When the bias $V$ across a one-level contact reaches the energy of a vibration, electrons can begin to emit quanta, and the slope $dS/dV$ of the current noise $S$ jumps. The curves below come from a second-order formula for model contacts at zero temperature, with equal coupling to both leads and a vibration that relaxes before the next electron can feel it. Neither the half-width $\gamma$ of the level nor its coupling $\lambda$ to the vibration is given in panel (a). Both can be recovered from the curves.

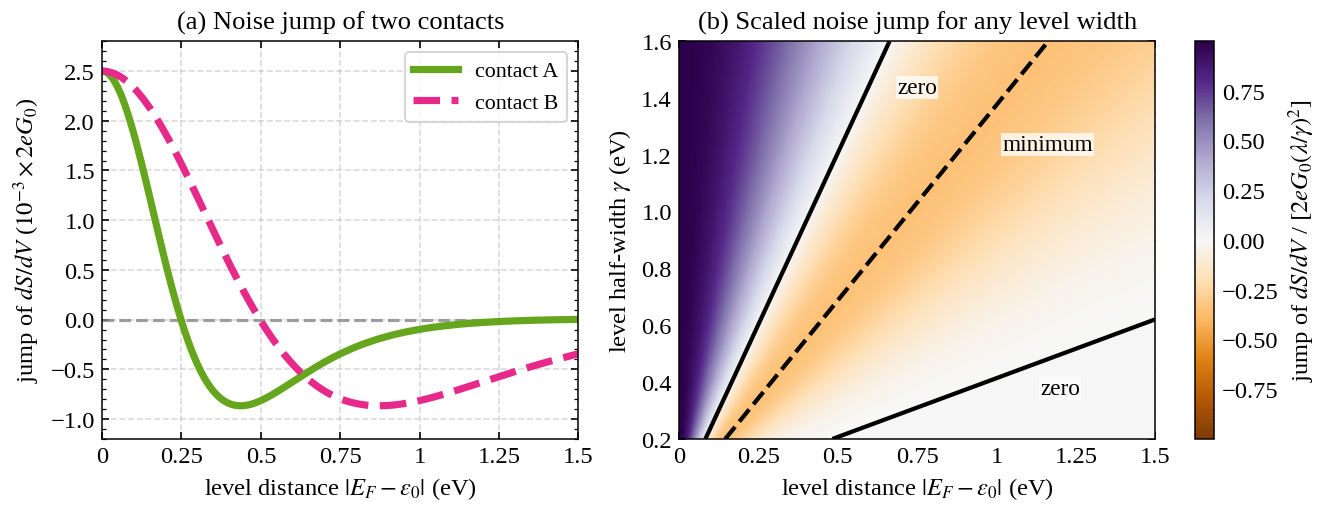

**1. Elastic transmission.** Let $a=|E_F-\varepsilon_0|$ be the distance from the Fermi energy to the level, including the level's static shift by the vibration. Define an angle by $\tan\theta=a/\gamma$. The transmission is then $T=\gamma^2/(a^2+\gamma^2)=\cos^2\theta$.

**2. Emission strength.** An emitting electron needs the level's density of states at both its initial and final energy. Each is proportional to $T/\gamma$, so the emission rate scales as $(\lambda/\gamma)^2T^2$.

**3. Effect on the noise.** For each pair of energies, emission leaves exactly one electron going right, which contributes $\tfrac14$ to the change in charge variance. The reduced weight of the no-emission path contributes $-T$, and the shifted mean $-T+2T^2$. Four times the sum is

$$1-8T+8T^2=\cos4\theta .$$

In units of $2eG_0$, with $G_0=2e^2/h$, the jump is therefore

$$(\lambda/\gamma)^2\cos^4\theta\,\cos4\theta .$$

**4. Landmarks.** The first zero is at $\theta=\pi/8$. Setting the derivative to zero gives $\sin5\theta=0$, which puts the minimum at $\theta=\pi/5$. Fixed angles mean fixed ratios $a/\gamma$, hence the straight rays in panel (b):

$$a_{\rm zero}=0.414\,\gamma,\qquad a_{\rm min}=0.727\,\gamma .$$

**5. The width.** The green curve first crosses zero at about 0.25 eV, so contact A has $\gamma\approx0.25/0.414\approx0.60$ eV. Do the same with the magenta crossing, then find the resulting $\gamma$ on the vertical axis of panel (b). At that height, the dashed ray should lie at the distance where the magenta curve bottoms out.

**6. The coupling.** At $a=0$ both cosines equal one, so the starting height in panel (a) is $(\lambda/\gamma)^2$ itself. Its square root, with the axis factor $10^{-3}$ included, is $\lambda/\gamma=0.05$. This gives $\lambda\approx0.03$ eV for A. The shared starting point means that B, with its level twice as wide, also has twice the coupling.

**7. A test of the model.** The depth of the minimum divided by the starting height is $-\cos^5(\pi/5)\approx-0.35$, whatever $\gamma$ and $\lambda$ are. A measured curve with another ratio would call for a different model, and the factor 0.414 could not be trusted. Gold atomic contacts give such a warning: their noise jump changes sign near $T\approx0.95$, whereas this model puts the first zero at $T\approx0.85$.